## Appendix: Field dependence of the heavy-hole Rashba splitting at a single heterojunction

### Model and conventions

Hole energies are counted positive. Holes occupy $z>0$, a hard wall stands at $z=0$, and a uniform field of magnitude $F$ gives the potential energy $eFz$ with $e>0$. The bulk bands follow from the spherical Luttinger Hamiltonian for $J=3/2$,

$$H=A\left[\left(\gamma_1+\tfrac52\gamma\right)\mathbf k^2-2\gamma(\mathbf k\cdot\mathbf J)^2\right]+eFz,\qquad A=\frac{\hbar^2}{2m_0},\quad k_z=-i\partial_z .$$

The conduction and split-off bands are left out. States with $J_z=\pm3/2$ are heavy holes (HH), and states with $J_z=\pm1/2$ are light holes (LH). The in-plane wave vector has magnitude $k$ and components $k_\pm=k_x\pm ik_y$. All splittings are taken to leading order in $k$.

The heavy-hole Rashba coefficient $\beta$ is defined by the effective matrix element between the two spin states of the lowest HH subband,

$$\langle\tfrac32|H_{\rm eff}|{-\tfrac32}\rangle=i\beta F k_-^3,\qquad \Delta E=2\beta Fk^3 .$$

The numerical example is a Ge-like model with assumed band parameters $\gamma_1=$ 13 and $\gamma=$ 5. The given fields are $F_1=$ 0.002 V/nm and $F_2=$ 0.016 V/nm, and the splitting is evaluated at the fixed wave vector $k=$ 0.02 nm⁻¹. The question is how $\Delta E$ changes from $F_1$ to $F_2$.

### A wrong attempt

**The following argument is wrong, and so is its answer.**

1. A splitting of the HH subband requires inversion asymmetry, which the field supplies. The field is therefore treated as a perturbation, and the first order in $F$ gives $\Delta E=2\beta Fk^3$.
2. The coefficient $\beta$ contains the subband gaps and envelope functions of the unperturbed well. At $F_1$ they give $\beta/e=$ 542 nm⁴ and $\Delta E(F_1)=$ 0.0174 meV.
3. The unperturbed well does not depend on the perturbation, so $\beta$ keeps this value at $F_2$.
4. Hence $\Delta E(F_2)=\Delta E(F_1)\,F_2/F_1=$ 0.139 meV, and the splitting rises linearly with the field.

### The symptom

The ratio $\beta/e$ has the dimension of a length to the fourth power. A $\beta$ independent of $F$ therefore needs a length independent of $F$. Without strain, the subband problem at $k=0$ contains the dimensional constants $A$ and $eF$, and the length they form is $(A/eF)^{1/3}$. It follows that

$$\frac{\beta}{e}\propto\left(\frac{A}{eF}\right)^{4/3},$$

which contradicts step 3.

The attempt also depends on its starting point. If $\beta$ is taken at $F_2$ and kept, the same reasoning gives 0.00108 meV at $F_1$, in place of the 0.0174 meV from which the first version started.

### The faulty line

The fault enters in step 1, which treats the field as a perturbation, and step 3 turns it into a wrong result. The field that breaks inversion symmetry also binds the holes to the wall. At $F=0$ the potential has no bound state, so there is no unperturbed well whose gaps could stay fixed. The form $\Delta E=2\beta Fk^3$ may be kept as a definition, but then $\beta$ is a function of $F$.

### The mended derivation

**Coupling of the two HH states.** The matrix elements of $H$ that change $J_z$ and are needed here are

$$\begin{aligned}
\langle\tfrac32|H|\tfrac12\rangle&=-2\sqrt3\,\gamma A\,k_-k_z, &
\langle\tfrac12|H|{-\tfrac32}\rangle&=-\sqrt3\,\gamma A\,k_-^2,\\
\langle\tfrac32|H|{-\tfrac12}\rangle&=-\sqrt3\,\gamma A\,k_-^2, &
\langle{-\tfrac12}|H|{-\tfrac32}\rangle&=+2\sqrt3\,\gamma A\,k_-k_z .
\end{aligned}$$

The direct element between $3/2$ and $-3/2$ vanishes. Let $h$ be the real envelope of the lowest HH subband with energy $E_h$, and let $l_n$ be the real LH envelopes with energies $E_n$, all at $k=0$. Second-order degenerate perturbation theory in the elements above has two paths, one through each LH spin state. Since $\langle l_n|k_z|h\rangle=-\langle h|k_z|l_n\rangle$ for real bound envelopes, the paths add:

$$\langle\tfrac32|H_{\rm eff}|{-\tfrac32}\rangle=12i\gamma^2A^2k_-^3\,S,\qquad
S=\sum_n\frac{\langle h|\partial_z|l_n\rangle\langle l_n|h\rangle}{E_n-E_h}.$$

The diagonal elements of $H_{\rm eff}$ are equal for the two HH states, so $\Delta E=24\gamma^2A^2k^3|S|$. The perturbation here is the in-plane motion. The field stays in the zeroth-order problem, inside $h$, $l_n$, $E_h$ and $E_n$.

**Scaling with the field.** Along $z$ the kinetic prefactors are $A(\gamma_1-2\gamma)$ for HH and $A(\gamma_1+2\gamma)$ for LH, with $\gamma_1>2\gamma>0$. Define

$$L=\left[\frac{A(\gamma_1-2\gamma)}{eF}\right]^{1/3},\qquad x=\frac zL,\qquad r=\frac{\gamma_1+2\gamma}{\gamma_1-2\gamma}.$$

In units of $eFL$ the two subband problems become

$$-h''+xh=a_1h,\qquad -r\,l_n''+x\,l_n=\epsilon_n l_n,$$

with all functions zero at $x=0$. Here $-a_1$ is the first zero of the Airy function Ai, and $\epsilon_1=r^{1/3}a_1$. The lowest HH-LH gap is thus $(r^{1/3}-1)a_1\,eFL\propto F^{2/3}$. It grows from 17.5 meV at $F_1$ to 70.0 meV at $F_2$.

The sum takes the form $S=\sigma/(eFL^2)$, where

$$\sigma=\sum_n\frac{\langle h|\partial_x|l_n\rangle\langle l_n|h\rangle}{\epsilon_n-a_1}$$

depends on $r$ alone. Evaluated in a basis of 40 sine functions on $0<x<$ 15, it is $\sigma=$ 0.0739. Using $eFL^3=A(\gamma_1-2\gamma)$, one obtains

$$\boxed{\;\Delta E=\frac{24\gamma^2}{\gamma_1-2\gamma}\,\sigma A L k^3\propto F^{-1/3},\qquad
\frac{\beta}{e}=\frac{12\gamma^2}{(\gamma_1-2\gamma)^2}\,\sigma L^4\propto F^{-4/3}.\;}$$

At fixed $k$ the splitting falls as the field rises. This is the negative differential Rashba effect of the model.

**A well whose walls confine.** Let hard walls at $z=0$ and $z=w$ provide the confinement, and let $F$ be weak. The unperturbed envelopes are then sine functions independent of $F$, and their gaps are fixed by $w$. At $F=0$ reflection symmetry makes $S$ vanish. First-order perturbation theory for both envelopes gives

$$\Delta E=\frac{24\gamma^2}{(\gamma_1-2\gamma)^2}\,C\,eFw^4k^3,\qquad
C=\frac{32}{\pi^6}\sum_{n=2,4,\dots}\frac{n^2}{(n^2-1)^3(rn^2-1)} .$$

Here the splitting does rise linearly with $F$. The width $w$ is the field-independent length that the single heterojunction lacks, so step 3 holds for this well to first order in $F$.

**Adding strain.** With $z$ along [001], biaxial strain $\varepsilon_\parallel$ in the plane and no stress along $z$ give $\varepsilon_{zz}=-2(C_{12}/C_{11})\varepsilon_\parallel$. In hole energies the deformation term is $b\sum_i(J_i^2-\tfrac54)\varepsilon_{ii}$, which raises LH relative to HH by

$$\Delta_s=2b\,\varepsilon_\parallel\left(1+\frac{2C_{12}}{C_{11}}\right).$$

For $b<0$ and compression, $\Delta_s$ is positive. The compiled values for Ge are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (M. Råsander 2015). With an assumed $b=-$2.5 eV and a given in-plane compression of 1 %, the shift is $\Delta_s=$ 87.2 meV.

In $\sigma$ each denominator becomes $\epsilon_n-a_1+\delta$, with $\delta=\Delta_s/(eFL)$. Now $\sigma$ depends on the field through $\delta$, and the simple power law is lost.

The limit $\delta\to\infty$ follows by expanding the denominators:

- The term of order $1/\delta$ is proportional to $\sum_n\langle h|\partial_x|l_n\rangle\langle l_n|h\rangle=\langle h|\partial_x|h\rangle=0$, by completeness of the $l_n$.
- For the next term, the LH operator minus $a_1$ acts on $h$ as $-(r-1)h''$. The weighted sum is therefore $(r-1)\int_0^\infty h'h''\,dx=-(r-1)h'(0)^2/2$.
- Multiplying $h''=(x-a_1)h$ by $2h'$ and integrating gives $h'(0)^2=1$.

Together these steps yield

$$\sigma\to\frac{r-1}{2\delta^2},\qquad
\Delta E\to\frac{48\gamma^3A^2\,eF\,k^3}{(\gamma_1-2\gamma)\,\Delta_s^2}.$$

In the limit $\delta\to\infty$ the splitting falls as $\Delta_s^{-2}$ and rises linearly with $F$, so the negative differential effect is gone there.

### Size of the error

The table compares the mended result with the attempt, which carries $\beta$ unchanged from $F_1$ to $F_2$. All entries are results of the Ge-like model.

| Heterojunction | $\Delta E(F_1)$ (meV) | $\Delta E(F_2)$, mended (meV) | $\Delta E(F_2)$, wrong (meV) | Wrong/mended |
|---|---|---|---|---|
| Unstrained | 0.0174 | 0.00868 | 0.139 | 16.0 |
| Compressed | 0.00173 | 0.00328 | 0.0139 | 4.22 |

Without strain, the mended splitting changes by the factor $(F_2/F_1)^{-1/3}=$ 0.500, while the attempt predicts the factor 8.00. The attempt has the wrong direction of change, and its value at $F_2$ is too large by $(F_2/F_1)^{4/3}=$ 16.0.

With strain, the splitting is smaller than its unstrained value at both fields. It now rises from $F_1$ to $F_2$, by the factor 1.89. The attempt then has the right direction but still overestimates the rise. Its error is smaller than in the unstrained junction, and it disappears in the limit $\delta\to\infty$ at both fields, where $\beta$ becomes independent of $F$.

Step 3 of the attempt, which keeps $\beta$ at its value for $F_1$, is compared with the mended result in the plot of $\Delta E$ against the field, at fixed $k=$ 0.02 nm⁻¹ and for in-plane compression of either zero or 1 %. In each junction the two curves meet at $F_1$ and separate as the field rises. Without strain the mended splitting falls while the attempt rises; under compression both rise from $F_1$ to $F_2$, the mended one more slowly.

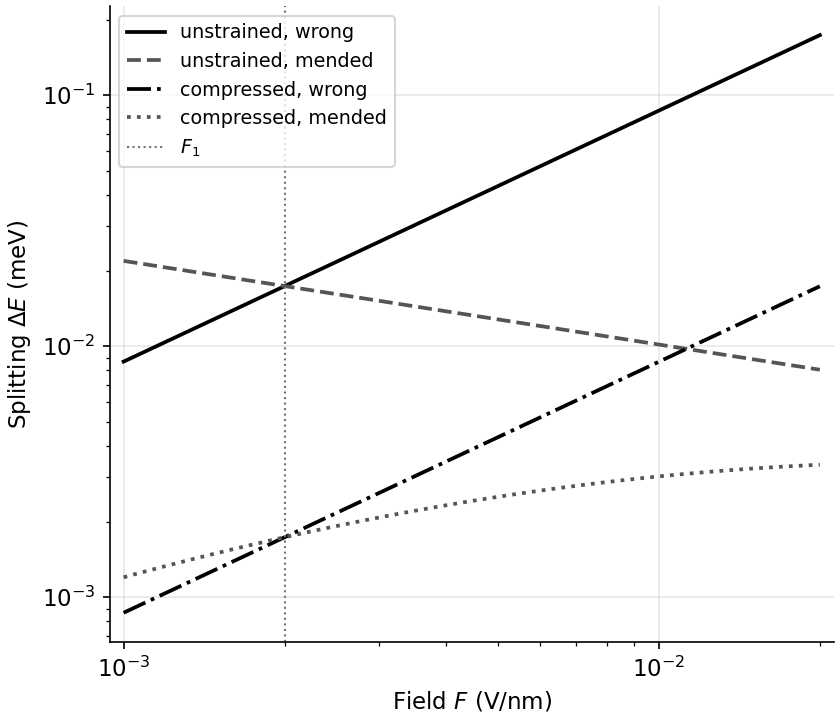

